# Appendix A. The asymptotic form of Hartree–Fock orbitals

## Conventions and premises

Hartree atomic units are used: lengths are in bohr and energies in hartree. The atom is nonrelativistic. It has a fixed point nucleus of charge $Z$ and $N$ electrons in closed subshells. Subshell $i$ has orbital angular momentum $l_i$ and holds $2(2l_i+1)$ electrons in the spatial orbitals $\varphi_{im}=r^{-1}P_i(r)\,Y_{l_im}$. The radial functions $P_i$ are real, with $\int_0^\infty P_iP_j\,dr=\delta_{ij}$ whenever $l_i=l_j$.

The orbitals are canonical, that is, they are eigenfunctions of the Fock operator:

$$
\Big[-\tfrac12\nabla^2-\frac Zr+2\sum_{j,m'}\int\frac{|\varphi_{jm'}(\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r'\Big]\varphi_{im}(\mathbf r)
-\sum_{j,m'}\varphi_{jm'}(\mathbf r)\int\frac{\varphi^*_{jm'}(\mathbf r')\,\varphi_{im}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'
=\varepsilon_i\,\varphi_{im}(\mathbf r). \tag{A1}
$$

The sums run over the occupied spatial orbitals. With $h$ labelling the highest occupied subshell, define

$$
Q=Z-N+1,\qquad \kappa_i=\sqrt{-2\varepsilon_i},\qquad \kappa=\kappa_h,\qquad \Delta_i=\varepsilon_h-\varepsilon_i .
$$

The signs $\simeq$ and $O(\cdot)$ refer to the limit $r\to\infty$. The results hold under three premises.

1. All occupied orbital energies are negative, and a single subshell $h$ is highest. Thus $\Delta_i>0$ and $\kappa_i>\kappa$ for $i\ne h$.
2. Each radial function has an asymptotic expansion
$$
P_i\simeq r^{\gamma_i}e^{-\lambda_i r}\Big(C_i+\frac{C_i'}{r}+\dots\Big),\qquad C_i\neq0,\quad \lambda_i>0, \tag{A2}
$$
which may be differentiated twice term by term. The decay constants $\lambda_i$ and the powers $\gamma_i$ are the unknowns.
3. The highest orbital decays no faster than its own energy prescribes: $\lambda_h\le\kappa$.

The phase of $P_h$ is chosen so that $C_h>0$.

## Problem 1. The radial equations

Reduce (A1) to coupled equations for the $P_i$. Find the angular coefficients of the exchange term and their selection rules.

**Solution.** Let $\theta$ be the angle between $\mathbf r$ and $\mathbf r'$, let $\mathcal P_k$ be a Legendre polynomial, and let $r_<$ and $r_>$ be the smaller and the larger of $r$ and $r'$. The multipole expansion and the addition theorem read

$$
\frac1{|\mathbf r-\mathbf r'|}=\sum_{k\ge0}\frac{r_<^k}{r_>^{k+1}}\,\mathcal P_k(\cos\theta),\qquad
\sum_{m'}Y_{l_jm'}(\hat{\mathbf r})\,Y^*_{l_jm'}(\hat{\mathbf r}')=\frac{2l_j+1}{4\pi}\,\mathcal P_{l_j}(\cos\theta).
$$

The radial integrals that arise are

$$
y^k_{ij}(r)=\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,P_i(r')P_j(r')\,dr' . \tag{A3}
$$

The addition theorem at $\theta=0$ shows that a closed subshell has a spherical density, so its direct potential is $2(2l_j+1)\,y^0_{jj}$.

In the exchange term the angular kernel is a function $F(\cos\theta)$. By the Funk–Hecke theorem, integrating such a kernel against $Y_{l_im}(\hat{\mathbf r}')$ returns $Y_{l_im}(\hat{\mathbf r})$ multiplied by $2\pi\int_{-1}^1F(\mu)\,\mathcal P_{l_i}(\mu)\,d\mu$. For subshell $j$ and multipole $k$ this factor is

$$
c^k_{ij}=\frac{2l_j+1}{2}\int_{-1}^1\mathcal P_{l_i}\mathcal P_k\mathcal P_{l_j}\,d\mu
=(2l_j+1)\begin{pmatrix}l_i&k&l_j\\0&0&0\end{pmatrix}^2 , \tag{A4}
$$

where the last symbol is a Wigner $3j$ symbol. The radial equations are therefore

$$
\Big[-\frac12\frac{d^2}{dr^2}+\frac{l_i(l_i+1)}{2r^2}-\frac Zr+\sum_j2(2l_j+1)\,y^0_{jj}-\varepsilon_i\Big]P_i
=\sum_{j,k}c^k_{ij}\,y^k_{ij}\,P_j . \tag{A5}
$$

The coefficient $c^k_{ij}$ is nonzero precisely when $|l_i-l_j|\le k\le l_i+l_j$ and $l_i+k+l_j$ is even. The integral in (A4) gives the values needed below:

| $l_i$ | $l_j$ | $k$ | $c^k_{ij}$ |
|---|---|---|---|
| $l$ | $l$ | $0$ | $1$ |
| $l$ | $0$ | $l$ | $1/(2l+1)$ |
| $0$ | $l$ | $l$ | $1$ |
| $1$ | $1$ | $2$ | $2/5$ |

## Problem 2. The equations far from the nucleus

Show that at large $r$ the equations (A5) become a linear system whose couplings are inverse powers of $r$.

**Solution.** Define the multipole moments

$$
M^k_{ij}=\int_0^\infty r^kP_iP_j\,dr .
$$

In (A3), extend the integral over $r'<r$ to infinity and subtract what has been added. This gives

$$
y^k_{ij}=\frac{M^k_{ij}}{r^{k+1}}+\rho^k_{ij},\qquad
\rho^k_{ij}=\int_r^\infty\Big(\frac{r^k}{r'^{\,k+1}}-\frac{r'^{\,k}}{r^{k+1}}\Big)P_i(r')P_j(r')\,dr' .
$$

Put $r'=r+t$. The bracket vanishes at $t=0$ and begins as $-(2k+1)\,t/r^2$. By (A2), the product of the orbitals is $P_i(r)P_j(r)\,e^{-(\lambda_i+\lambda_j)t}$ to leading order. Integration over $t$ yields

$$
\rho^k_{ij}\simeq-\frac{2k+1}{(\lambda_i+\lambda_j)^2}\,\frac{P_iP_j}{r^2}. \tag{A6}
$$

In the equation for $P_i$ the remainders occur as $\rho^k_{ij}P_j$ and as $\rho^0_{jj}P_i$. Both are $O(r^{-2}P_j^2\,P_i)$. They are exponentially small relative to $P_i$ itself, whatever the ordering of the decay constants, and so they do not enter any order of the expansion (A2).

The monopole terms can now be collected. The direct potential tends to $N/r$. Exchange with $k=0$ requires $l_j=l_i$, and then $c^0_{ij}=1$ and $M^0_{ij}=\delta_{ij}$ by orthonormality. The exchange monopole thus reduces to the self-exchange term $P_i/r$. Together with the nucleus these terms give the potential $(-Z+N-1)/r=-Q/r$. Up to the exponentially small remainders,

$$
(\hat L_{l_i}-\varepsilon_i)P_i=\sum_j\sum_{k\ge1}\frac{c^k_{ij}M^k_{ij}}{r^{k+1}}\,P_j,\qquad
\hat L_l=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Qr . \tag{A7}
$$

The terms with $j\ne i$ are sources: each is proportional to another orbital and falls off with that orbital's decay constant.

## Problem 3. The outermost orbital

Find the decaying solution of $(\hat L_l-\varepsilon_i)P=0$. Then show that $P_h$ has the slowest decay of all the orbitals, and find its leading form.

**Solution.** Two differentiations give, for any $\gamma$, $\lambda$ and $\varepsilon$,

$$
(\hat L_l-\varepsilon)\,r^\gamma e^{-\lambda r}
=\Big[-\frac{\lambda^2}{2}-\varepsilon+\frac{\lambda\gamma-Q}{r}+\frac{l(l+1)-\gamma(\gamma-1)}{2r^2}\Big]r^\gamma e^{-\lambda r}. \tag{A8}
$$

For a solution of the equation without sources, the constant term in the bracket must vanish, so $\lambda=\kappa_i$. The $1/r$ term must vanish as well, so $\gamma=\beta_i\equiv Q/\kappa_i$. Applying (A8) to each further term of the series and equating powers gives the free solution

$$
w_i\simeq r^{\beta_i}e^{-\kappa_ir}\sum_{\nu\ge0}\frac{a_\nu}{r^\nu},\qquad a_0=1,\qquad
a_\nu=\frac{l(l+1)-(\beta_i-\nu+1)(\beta_i-\nu)}{2\kappa_i\,\nu}\,a_{\nu-1}. \tag{A9}
$$

Now return to the coupled system. Among the orbitals with the smallest $\lambda_i$, choose one with the largest $\gamma_i$ and call it $d$. Every orbital is then $O(P_d)$. Since $k\ge1$ in (A7), the right side of the equation for $P_d$ is $O(r^{-2}P_d)$. It cannot balance the constant term or the $1/r$ term of (A8), so both vanish as they do for the free solution:

$$
\lambda_d=\kappa_d,\qquad \gamma_d=Q/\kappa_d .
$$

By the choice of $d$ and by premise 3, $\kappa_d=\lambda_d\le\lambda_h\le\kappa$. By premise 1, every subshell other than $h$ has $\kappa_i>\kappa$. Hence $d=h$, and

$$
P_h\simeq C_h\,r^{\beta}e^{-\kappa r},\qquad \kappa=\sqrt{-2\varepsilon_h},\qquad \beta=\frac{Z-N+1}{\kappa}. \tag{A10}
$$

The argument also shows that $P_j=O(P_h)$ for every $j$. The power $\beta$ belongs to the radial function $P_h$; the orbital $\varphi_{hm}$ carries the power $\beta-1$.

## Problem 4. Inner orbitals driven directly by the outermost one

Let $i\ne h$, and suppose that $l_i$ and $l_h$ are not both zero. Find the leading form of $P_i$, taking account of the sources that act through other inner orbitals.

**Solution.** Suppose first that $\lambda_i=\kappa$. The constant term in (A8) is then $-\kappa^2/2-\varepsilon_i=\Delta_i$, which is positive, and (A7) becomes

$$
\Delta_i\,P_i\,[1+O(1/r)]=\sum_j\sum_{k\ge1}\frac{c^k_{ij}M^k_{ij}}{r^{k+1}}\,P_j . \tag{A11}
$$

So $P_i$ is of the order of its sources. If instead $\lambda_i>\kappa$, then $P_i$ is smaller than $P_h$ times any inverse power of $r$.

Call a term allowed by the selection rules in this sum a *link* from $j$ to $i$, and give it the *weight* $k+1$. In either case, bounds $P_j=O(r^{-p_j}P_h)$ on the sources imply $P_i=O(r^{-p}P_h)$, where $p$ is the least value of $p_j+k+1$ over the links into $i$.

Start from $p_j=0$ for all $j$, as Problem 3 allows, and repeat this step with $p_h=0$ held fixed. Each link has a weight of at least 2. After finitely many repetitions, $p_i$ is therefore the least total weight of a chain of links leading from $h$ to $i$. There are two cases.

*Different angular momenta.* For $l_i\ne l_h$ the lowest direct link has $k=|l_i-l_h|$ and weight $|l_i-l_h|+1$. By the triangle rule, the multipoles along any chain add up to at least $|l_i-l_h|$. A chain of $n$ links thus has a weight of at least $|l_i-l_h|+n$, which exceeds that of the lowest direct link when $n\ge2$.

*Equal, nonzero angular momenta.* For $l_i=l_h\ge1$ the monopole has been removed by orthogonality, and $k=1$ is forbidden by parity. The lowest direct link has $k=2$ and weight 3. A chain of two or more links has a weight of at least 4.

In both cases a single term leads on the right side of (A7): the direct link with the lowest allowed multipole $k>0$. Multiply the equation by $r^{k+1}/P_h$ and let $r\to\infty$. If $M^k_{ih}\ne0$, the right side has a nonzero limit. This rules out $\lambda_i>\kappa$, for which the left side would tend to zero. Equation (A11) then gives

$$
P_i\simeq\frac{c^k_{ih}\,M^k_{ih}}{\varepsilon_h-\varepsilon_i}\;\frac{P_h}{r^{k+1}},\qquad
k=\begin{cases}|l_i-l_h|,&l_i\ne l_h,\\[2pt] 2,&l_i=l_h\ge1.\end{cases} \tag{A12}
$$

The inner orbital has the decay constant $\kappa$ of the outermost one. Its own energy enters the leading term through the amplitude.

## Problem 5. Inner s orbitals beneath an outermost s orbital

Treat the remaining case $l_i=l_h=0$, first for an atom that has an occupied subshell with $l>0$ and then for an atom that has none. Collect the results.

**Solution.** Between two s subshells the triangle rule leaves $k=0$ alone, and that moment vanishes by orthogonality. There is no direct link from $h$ to $i$.

Suppose that subshells with nonzero angular momentum are occupied, and let $l$ be the lowest such angular momentum. Every link into the s subshell $i$ comes from a subshell $j$ with $l_j>0$ and has $k=l_j$ and $c^k_{ij}=1$. By (A12), such a subshell has the tail

$$
P_j\simeq\frac{M^{l_j}_{jh}}{(2l_j+1)\,\Delta_j}\;\frac{P_h}{r^{l_j+1}} .
$$

Its contribution to the source of $P_i$ is of order $r^{-2(l_j+1)}P_h$, so the subshells with $l_j=l$ lead. Inserting them in (A11) gives

$$
P_i\simeq\frac{1}{(2l+1)\,\Delta_i}\Bigg[\sum_{j:\;l_j=l}\frac{M^l_{ij}\,M^l_{jh}}{\Delta_j}\Bigg]\frac{P_h}{r^{2(l+1)}}, \tag{A13}
$$

provided that the sum does not vanish. The decay constant $\kappa$ reaches the inner s orbital in two steps.

Suppose instead that every occupied subshell is an s subshell, as in the configuration $1s^22s^2$. The right side of (A7) is then empty. What remains of the exchange between different subshells is the remainder (A6), which is exponentially small relative to the orbital on which it acts. Each orbital has the expansion of its own free solution (A9):

$$
P_i\simeq C_i\,r^{Q/\kappa_i}e^{-\kappa_ir}. \tag{A14}
$$

Equations (A10) and (A12)–(A14) make up the Handy–Marron–Silverstone asymptotic form. Under premises 1–3, and with nonzero amplitudes in (A12) and (A13), the exponents in $P_i\propto r^{\gamma_i}e^{-\lambda_ir}$ are as follows.

| Orbital | $\lambda_i$ | $\gamma_i$ |
|---|---|---|
| outermost, $i=h$ | $\kappa$ | $\beta=Q/\kappa$ |
| inner, $l_i\ne l_h$ | $\kappa$ | $\beta-\lvert l_i-l_h\rvert-1$ |
| inner, $l_i=l_h\ge1$ | $\kappa$ | $\beta-3$ |
| inner, $l_i=l_h=0$, lowest nonzero occupied angular momentum $l$ | $\kappa$ | $\beta-2(l+1)$ |
| any orbital of an atom made up of s subshells | $\kappa_i$ | $Q/\kappa_i$ |

## Problem 6. The tails in magnesium

Take neutral magnesium in the configuration $1s^22s^22p^63s^2$, with $3s$ as the highest subshell. Write $\Delta=\varepsilon_{3s}-\varepsilon_{2p}$ and $M=\int_0^\infty rP_{2p}P_{3s}\,dr$, and suppose that $M\neq0$. Find the leading tails of all the orbitals, and the first two corrections to the ratio $f=P_{2p}/P_{3s}$.

**Solution.** Here $Z=N=12$, so $Q=1$ and $\beta=1/\kappa$. With the coefficients of Problem 1, the system (A7) contains the equations

$$
(\hat L_0-\varepsilon_{3s})P_{3s}=\frac{M}{r^2}\,P_{2p}, \tag{A15}
$$

$$
(\hat L_1-\varepsilon_{2p})P_{2p}=\frac{M}{3r^2}\,P_{3s}+\frac{2M^2_{2p,2p}}{5r^3}\,P_{2p}+\sum_{n=1,2}\frac{M^1_{2p,ns}}{3r^2}\,P_{ns}. \tag{A16}
$$

The superscripts on the moments denote the multipole order. The $2p$ orbital is linked to $3s$ by the dipole, $k=1$, with coefficient $1/3$. The $1s$ and $2s$ orbitals are reached through $2p$. Equations (A10), (A12) and (A13) give

$$
P_{3s}\simeq C_h\,r^{1/\kappa}e^{-\kappa r},\qquad
P_{2p}\simeq\frac{M}{3\Delta}\,\frac{P_{3s}}{r^2},\qquad
P_{ns}\simeq\frac{M^1_{ns,2p}\,M}{3\,\Delta_{ns}\,\Delta}\,\frac{P_{3s}}{r^4}\quad(n=1,2). \tag{A17}
$$

For the corrections, put $P_{2p}=fP_{3s}$ and define $u=P_{3s}'/P_{3s}$. By (A2) and (A10), $u=-\kappa+\beta/r+O(r^{-2})$. The product rule gives

$$
(\hat L_1-\varepsilon_{2p})(fP_{3s})=f\,(\hat L_0-\varepsilon_{3s})P_{3s}
+\Big[-\tfrac12f''-uf'+\Big(\Delta+\frac1{r^2}\Big)f\Big]P_{3s}.
$$

By (A15) and (A17), the first term on the right is $O(r^{-6}P_{3s})$. In (A16) the quadrupole self-exchange is $O(r^{-5}P_{3s})$, and the sum over the inner s orbitals is $O(r^{-6}P_{3s})$. Hence

$$
-\tfrac12f''-uf'+\Big(\Delta+\frac1{r^2}\Big)f=\frac{M}{3r^2}+O(r^{-5}).
$$

Insert $f=A\,(r^{-2}+b_1r^{-3}+b_2r^{-4}+\dots)$. The powers $r^{-2}$, $r^{-3}$ and $r^{-4}$ give in turn

$$
\Delta A=\frac M3,\qquad \Delta b_1-2\kappa=0,\qquad \Delta b_2-3\kappa b_1+2\beta-3+1=0 .
$$

In the last relation, $-3$ comes from the second derivative and $+1$ from the centrifugal term. The result is

$$
\frac{P_{2p}}{P_{3s}}=\frac{A}{r^2}\Big[1+\frac{b_1}{r}+\frac{b_2}{r^2}+O(r^{-3})\Big],\qquad
A=\frac{M}{3\Delta},\quad b_1=\frac{2\kappa}{\Delta},\quad b_2=\frac{2-2\beta+3\kappa b_1}{\Delta}. \tag{A18}
$$

These three terms are fixed by the two orbital energies and the dipole moment $M$.

## Problem 7. Consequences of the 2p tail

For the atom of Problem 6, find what (A18) implies for the nodes of $P_{2p}$ and for the share of $2p$ in the distant density. Decide whether $P_{2p}$ and $P_{3s}$ can be eigenfunctions in one local central potential.

**Solution.** *Nodes.* Choose $P_{2p}$ positive next to the origin. Since $P_{3s}$ is positive at large $r$ and $\Delta>0$, the tail of $P_{2p}$ has the sign of $M$. The number of sign changes of $P_{2p}$ is therefore even for $M>0$ and odd for $M<0$. In the second case the $2p$ function has at least one radial node.

*Density.* The two subshells hold six and two electrons, so the ratio of their densities is

$$
\frac{6P_{2p}^2}{2P_{3s}^2}=3f^2\simeq\frac{M^2}{3\Delta^2\,r^4}. \tag{A19}
$$

The share of $2p$ vanishes as a power of $r$.

*Local potential.* Wherever $P_i\neq0$, the local potential in which $P_i$ is an eigenfunction of energy $\varepsilon_i$ is

$$
U_i=\varepsilon_i+\frac{P_i''}{2P_i}-\frac{l_i(l_i+1)}{2r^2}.
$$

For an orbital with decay constant $\kappa$, (A2) gives $P_i''/P_i=\kappa^2-2\kappa\gamma_i/r+O(r^{-2})$. With $\gamma_{3s}=\beta$, $\gamma_{2p}=\beta-2$ and $\kappa\beta=1$,

$$
U_{3s}=-\frac1r+O(r^{-2}),\qquad U_{2p}=-\Delta+\frac{2\kappa-1}{r}+O(r^{-2}). \tag{A20}
$$

A different choice of eigenvalues would shift each $U_i$ by a constant. The difference $U_{2p}-U_{3s}$ contains the term $2\kappa/r$, which no constant removes. No single local central potential has both functions as eigenfunctions.

## Problem 8. The 2p tail in a model of magnesium

Model the region $r\ge R$ of the atom by the two equations

$$
(\hat L_0-\varepsilon_{3s})P_{3s}=0,\qquad (\hat L_1-\varepsilon_{2p})P_{2p}=S,\qquad S=\frac{M}{3r^2}\,P_{3s}, \tag{A21}
$$

with $Q=1$ and with both functions decaying at infinity. By Problem 6, these equations keep every term that contributes to $A$, $b_1$ and $b_2$.

The following parameters are assumed, and the numbers obtained from them are the model's. The orbital energies are $\varepsilon_{3s}$ = −0.25 hartree and $\varepsilon_{2p}$ = −2.25 hartree, and the dipole moment is $M$ = 0.2 bohr. The inner boundary is at $R$ = 5 bohr, where the ratio of the orbitals is $f(R)$ = 0.005.

Solve for $P_{2p}$. Compare the solution with (A18), and with the tail that the same boundary value would produce without the exchange source.

**Solution.** The $3s$ function is proportional to the free solution (A9) with $l=0$. Its normalisation cancels from $f$. Its exponents are $\kappa$ = 0.707 per bohr and $\beta$ = 1.41, and the energy gap is $\Delta$ = 2 hartree.

For $2p$ write $\kappa_p=\sqrt{-2\varepsilon_{2p}}$ and $\eta=1/\kappa_p$, which gives $\kappa_p$ = 2.12 per bohr and $\eta$ = 0.471. The decaying free solution $w\simeq r^\eta e^{-\kappa_pr}$ is (A9) with $l=1$. A growing free solution is the regular Coulomb function

$$
v=\frac{\Gamma(2-\eta)\,(2\kappa_p)^{2+\eta}}{6}\;r^2e^{-\kappa_pr}\,{}_1F_1(2-\eta;\,4;\,2\kappa_pr)\simeq r^{-\eta}e^{\kappa_pr}.
$$

Its normalisation follows from ${}_1F_1(a;b;z)\simeq\Gamma(b)\,e^zz^{a-b}/\Gamma(a)$ at large positive $z$. The Wronskian $v'w-vw'$ is constant, and the asymptotic forms show that it equals $2\kappa_p$. Variation of parameters gives the decaying solution

$$
P_{2p}(r)=B\,w(r)+\frac1{\kappa_p}\Big[w(r)\int_R^r vS\,dr'+v(r)\int_r^\infty wS\,dr'\Big], \tag{A22}
$$

where $B$ is fixed by the condition $P_{2p}(R)=f(R)\,P_{3s}(R)$.

At large $r$ the source decays with the constant $\kappa<\kappa_p$, and both integrals are governed by $r'$ near $r$. The two terms in the bracket approach $S/(\kappa_p-\kappa)$ and $S/(\kappa_p+\kappa)$, while $Bw$ is exponentially smaller than $S$. Thus

$$
P_{2p}\simeq\frac{S}{\kappa_p}\Big(\frac1{\kappa_p-\kappa}+\frac1{\kappa_p+\kappa}\Big)=\frac{2S}{\kappa_p^2-\kappa^2}=\frac{S}{\Delta},
$$

which is the $2p$ tail of (A17), independent of the boundary value. The coefficients of (A18) are $A$ = 0.0333 bohr², $b_1$ = 0.707 bohr and $b_2$ = 0.336 bohr².

Without the source, the same boundary value would give the ratio

$$
f_{\rm free}(r)=f(R)\,\frac{w(r)\,P_{3s}(R)}{w(R)\,P_{3s}(r)}. \tag{A23}
$$

In the table the integrals of (A22) are evaluated by quadrature, with the series (A9) for $w$ and $P_{3s}$ taken through $\nu=6$.

| $r$ (bohr) | $f$ from (A22) | $A/r^2$ | three terms of (A18) | $f_{\rm free}$ |
|---|---|---|---|---|
| 6 | 0.001731 | 9.259 × 10⁻⁴ | 0.001044 | 9.91 × 10⁻⁴ |
| 8 | 5.997 × 10⁻⁴ | 5.208 × 10⁻⁴ | 5.696 × 10⁻⁴ | 4.29 × 10⁻⁵ |
| 10 | 3.595 × 10⁻⁴ | 3.333 × 10⁻⁴ | 3.580 × 10⁻⁴ | 2.01 × 10⁻⁶ |
| 15 | 1.554 × 10⁻⁴ | 1.481 × 10⁻⁴ | 1.554 × 10⁻⁴ | 1.13 × 10⁻⁹ |
| 20 | 8.635 × 10⁻⁵ | 8.333 × 10⁻⁵ | 8.635 × 10⁻⁵ | 7.18 × 10⁻¹³ |

At the boundary the free tail is larger than the leading exchange term $A/r^2$. The two are equal at $r$ = 6.05 bohr, and at every tabulated radius from 8 bohr outward the exchange term is the larger.

The plot below shows this crossover on a logarithmic scale, for $\Delta$ = 2 hartree and $M$ = 0.2 bohr, with points for the boundary value $f(R)$ = 0.005 and for the solution (A22) at the first three tabulated radii. The free tail starts from the same boundary value and falls exponentially, passing below $A/r^2$ at the marked radius. The solution instead bends over to the power law, and at $r$ = 10 bohr it exceeds the three terms of (A18) by only 0.4 percent.

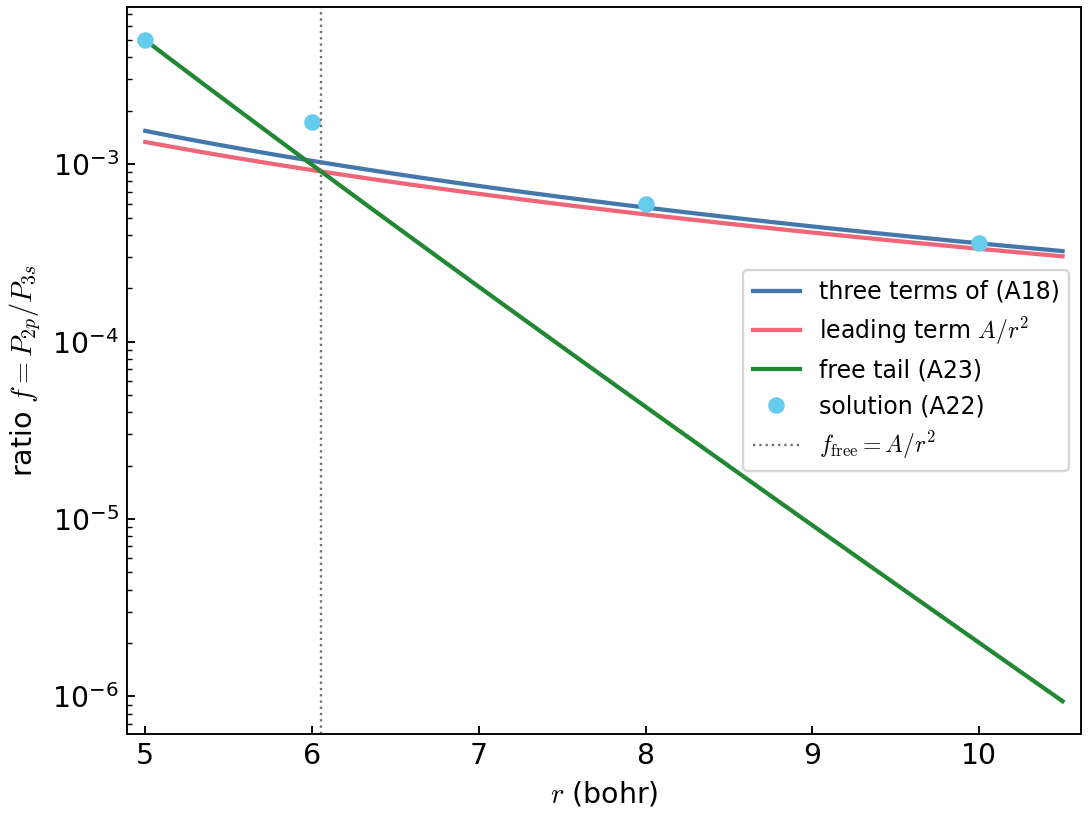

At $r$ = 20 bohr the solution exceeds $A/r^2$ by 3.6 percent, and it agrees with the three terms of (A18) to better than one part in $10^4$. It is 1.2 × 10⁸ times the free tail. By (A22), a change in the boundary value $f(R)$ reaches this radius multiplied by $f_{\rm free}/f(R)$ = 1.4 × 10⁻¹⁰. The ratio $3f^2$ of the $2p$ density to the $3s$ density is 2.2 × 10⁻⁸ there.

The $2p$ orbital of the model thus ends in the tail

$$
P_{2p}\simeq\frac{M\,C_h}{3\,(\varepsilon_{3s}-\varepsilon_{2p})}\;r^{1/\kappa-2}\,e^{-\kappa r},
$$

with the power $1/\kappa-2$ = −0.586 and with the decay constant of the $3s$ orbital, 0.707 per bohr, in place of the 2.12 per bohr that belongs to its own energy.